APPENDIX: DIFFERENTIAL EFFECTIVE MEDIUM FOR PORES AND RIGID SPHERES

Conventions. B is the bulk modulus, G the shear modulus, E Young's modulus and ν Poisson's ratio. All solids are linear elastic and isotropic with B > 0 and G > 0, strains are small, and tension is positive. Then E = 9BG/(3B + G) = 2G(1 + ν) and ν = (3B − 2G)/(6B + 2G). The stiffness C multiplies the hydrostatic part of a strain by 3B and the deviatoric part by 2G. The pore fraction φ and the rigid-sphere fraction f refer to the total volume. The index 0 marks the solid without inclusions. Pores are empty and spherical, and rigid spheres are perfectly bonded.

PROBLEM 1. A sphere within an infinite medium acquires a uniform stress-free strain e*. Find the strain ε that results inside the sphere.

Solution. Let χ be 1 inside the sphere and 0 outside, and let τ = Ce*. The stress is Cε − τχ, so equilibrium requires div(Cε) = div(τχ). For a Fourier component with wave vector kn, where n is a unit vector, the displacement amplitude U obeys

−k² A U = i k χₖ t, with t = τn and A = G(I − nn) + (B + 4G/3) nn.

The strain amplitude is the symmetric part of ik n⊗U, which equals χₖ times the symmetric part of n⊗A⁻¹t. For a sphere χₖ depends on k but not on n. At the centre, where χ = 1, the sum over all components is therefore an average ⟨…⟩ over directions. By Eshelby's theorem the strain inside is uniform, so the value at the centre holds throughout the sphere. Contraction with τ gives

τ:ε = ⟨t·A⁻¹t⟩.

By isotropy, ε = a e* for a hydrostatic e* and ε = b e* for a deviatoric one.

Hydrostatic part: e* = I gives t = 3Bn and 9aB = 9B²/(B + 4G/3). Hence

a = 3B/(3B + 4G).

Deviatoric part: take e* = diag(1, 1, −2) and let w be the z component of n. Then |e*n|² = 1 + 3w² and n·e*n = 1 − 3w². With ⟨w²⟩ = 1/3 and ⟨w⁴⟩ = 1/5, the averages of |e*n|² and (n·e*n)² are 2 and 4/5. Since e*:e* = 6,

12Gb = 4G² [(6/5)/G + (4/5)/(B + 4G/3)],

b = 6(B + 2G)/[5(3B + 4G)].

PROBLEM 2. Find the effective moduli to first order in a small volume fraction of pores, and of rigid spheres.

Solution. Replace each inclusion by matrix material carrying a stress-free strain e*, chosen so that the surroundings notice no difference. Let s stand for a in the hydrostatic case and for b in the deviatoric case. To first order each inclusion sees the mean strain ε̄, and the strain inside it is ε̄ + s e*.

A pore carries no stress, so ε̄ + s e* = e* and e* = ε̄/(1 − s). A rigid sphere does not deform, so ε̄ + s e* = 0 and e* = −ε̄/s. The mean stress of the equivalent body is C(ε̄ − φe*) for pores, and the same with f for rigid spheres. The modulus is thus multiplied by

1 − φ/(1 − s) for pores, 1 + f/s for rigid spheres.

Inserting a and b for pores gives

B → B − φ B(3B + 4G)/(4G),
G → G − φ 5G(3B + 4G)/(9B + 8G).

For rigid spheres in an incompressible host, B → ∞ gives b → 2/5 and G → G(1 + 5f/2).

PROBLEM 3. Extend the result for pores to finite porosity by adding them in small steps.

Solution. Premise: the pores added in each step are much larger than those already present and far from one another, so they see a homogeneous medium with the current B and G. Replace a fraction dv of this medium by new pores at constant total volume. The replaced material already contained the pore fraction φ, so the porosity grows by dφ = (1 − φ) dv. Problem 2, with dv as the small fraction, gives

(1 − φ) dB/dφ = −B(3B + 4G)/(4G),
(1 − φ) dG/dφ = −5G(3B + 4G)/(9B + 8G).

PROBLEM 4. Show that ν = 1/5 is an attracting fixed point, and solve the equations.

Solution. Let q = G/B and s = −ln(1 − φ), where s from here on is a measure of porosity that runs from 0 to ∞. The two equations become

d ln G/ds = −5(3 + 4q)/(9 + 8q),
dq/ds = 3(3 + 4q)(3 − 4q)/[4(9 + 8q)].

For q > 0 the second right-hand side vanishes at q = 3/4 alone. It is positive below this value and negative above it, so every starting value q₀ > 0 moves monotonically towards 3/4. Since ν = (3 − 2q)/(6 + 2q), this point is ν = 1/5. Close to it, the derivative of dq/ds with respect to q is −6/5, so the deviation decays as (1 − φ)^(6/5).

Poisson's ratio approaches 1/5 from both sides as the pore fraction φ grows, and no curve crosses this value. Each curve shows ν against φ for a fixed Poisson's ratio ν₀ of the pore-free solid.

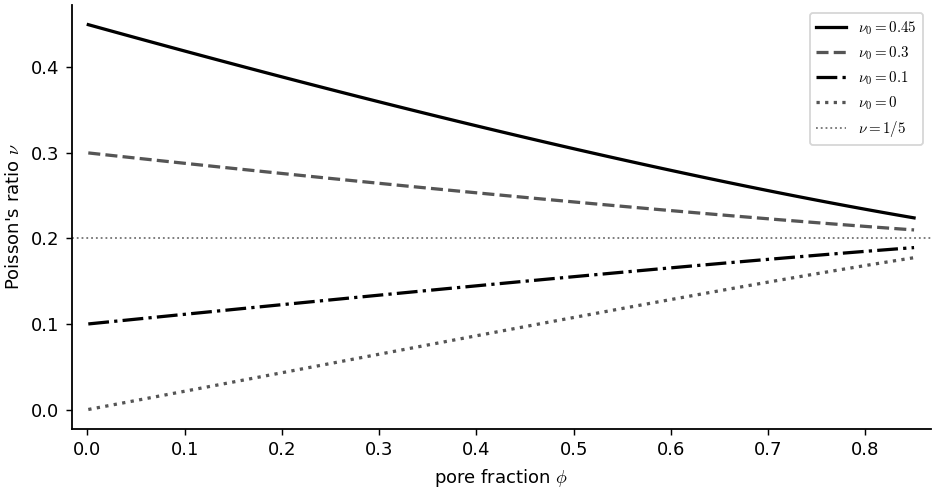

Two combinations integrate at once:

d ln(3 + 4q)/ds = 3(3 − 4q)/(9 + 8q), hence d/ds [ln G − (1/3) ln(3 + 4q)] = −2;

d ln|3 − 4q|/ds = −3(3 + 4q)/(9 + 8q) = (3/5) d ln G/ds.

With g = G/G₀ and d = 3 − 4q₀ they read

g³ = (1 − φ)⁶ (3 + 4q)/(3 + 4q₀), 3 − 4q = d g^(3/5).

Eliminating q leaves one equation for g:

(6 − d) g³ = (1 − φ)⁶ [6 − d g^(3/5)].

Now use 3 + 4q = 9(1 − ν)/(1 + ν) and E = 2G(1 + ν):

E = E₀(1 − φ)² {(1 + ν)²(1 − ν)/[(1 + ν₀)²(1 − ν₀)]}^(1/3).

If ν₀ = 1/5, then ν does not change and E = E₀(1 − φ)². For any other ν₀ the factor in braces varies as ν moves. As φ → 1, ν → 1/5 and the factor tends to 144/[125(1 + ν₀)²(1 − ν₀)], so E/(1 − φ)² tends to E₀ times the cube root of this value.

PROBLEM 5. Find the shear modulus of an incompressible host filled with rigid spheres, and evaluate it at f = 0.2.

Solution. Neither constituent changes its volume, so the composite stays incompressible at every step. With the premise of Problem 3 applied to rigid spheres, df = (1 − f) dv, and Problem 2 gives

(1 − f) dG/df = 5G/2.

Separating variables and integrating from f = 0 gives

G = G₀(1 − f)^(−5/2).

At f = 0.2 the ratio G/G₀ is 1.75, while the first-order formula 1 + 5f/2 gives 1.50.

PROBLEM 6. A model low-k film consists of silica with spherical pores, φ = 0.3. The pore-free solid has the assumed values E₀ = 70 GPa and ν₀ = 0.17. The film is 500 nm thick, wide compared with its thickness, and bonded to a rigid substrate. The pores are much smaller than the thickness, and their sizes satisfy the premise of Problem 3.

(a) Find the elastic moduli of the film.
(b) Find its loss of thickness under a uniform normal pressure of 20 MPa.
(c) Find a porosity up to which E stays above 10 GPa.

Solution.

(a) The solid has G₀ = E₀/[2(1 + ν₀)] = 29.9 GPa and q₀ = 3(1 − 2ν₀)/[2(1 + ν₀)] = 0.846, so d = −0.385. The equation for g in Problem 4 has the root g = 0.4865. It follows that q = (3 − d g^(3/5))/4 = 0.8124, and

G = gG₀ = 14.6 GPa,
B = G/q = 17.9 GPa,
ν = 0.180,
E = 34.36 GPa.

The plain square law would give E₀(1 − φ)² = 34.30 GPa. Poisson's ratio has moved from ν₀ towards 1/5.

(b) The substrate prevents lateral strain, so the normal stress is B + 4G/3 times the normal strain. This modulus is 37.3 GPa. The film becomes thinner by

(pressure × thickness)/(B + 4G/3) = 0.268 nm.

(c) Since ν₀ < 1/5, ν rises with porosity and stays below 1/5. The derivative of (1 + ν)²(1 − ν) is (1 + ν)(1 − 3ν), which is positive for −1 < ν < 1/3. The factor in braces in Problem 4 therefore grows with porosity, and for 0 < φ < 1

E₀(1 − φ)² < E < E₀(1 − φ)² {144/[125(1 + ν₀)²(1 − ν₀)]}^(1/3).

For the assumed ν₀ the upper bound lies 0.46 percent above the lower one. The lower bound guarantees the required stiffness up to

φ = 1 − (Eₘᵢₙ/E₀)^(1/2) = 0.622,

where Eₘᵢₙ = 10 GPa. At this porosity the full solution of the model gives E = 10.03 GPa.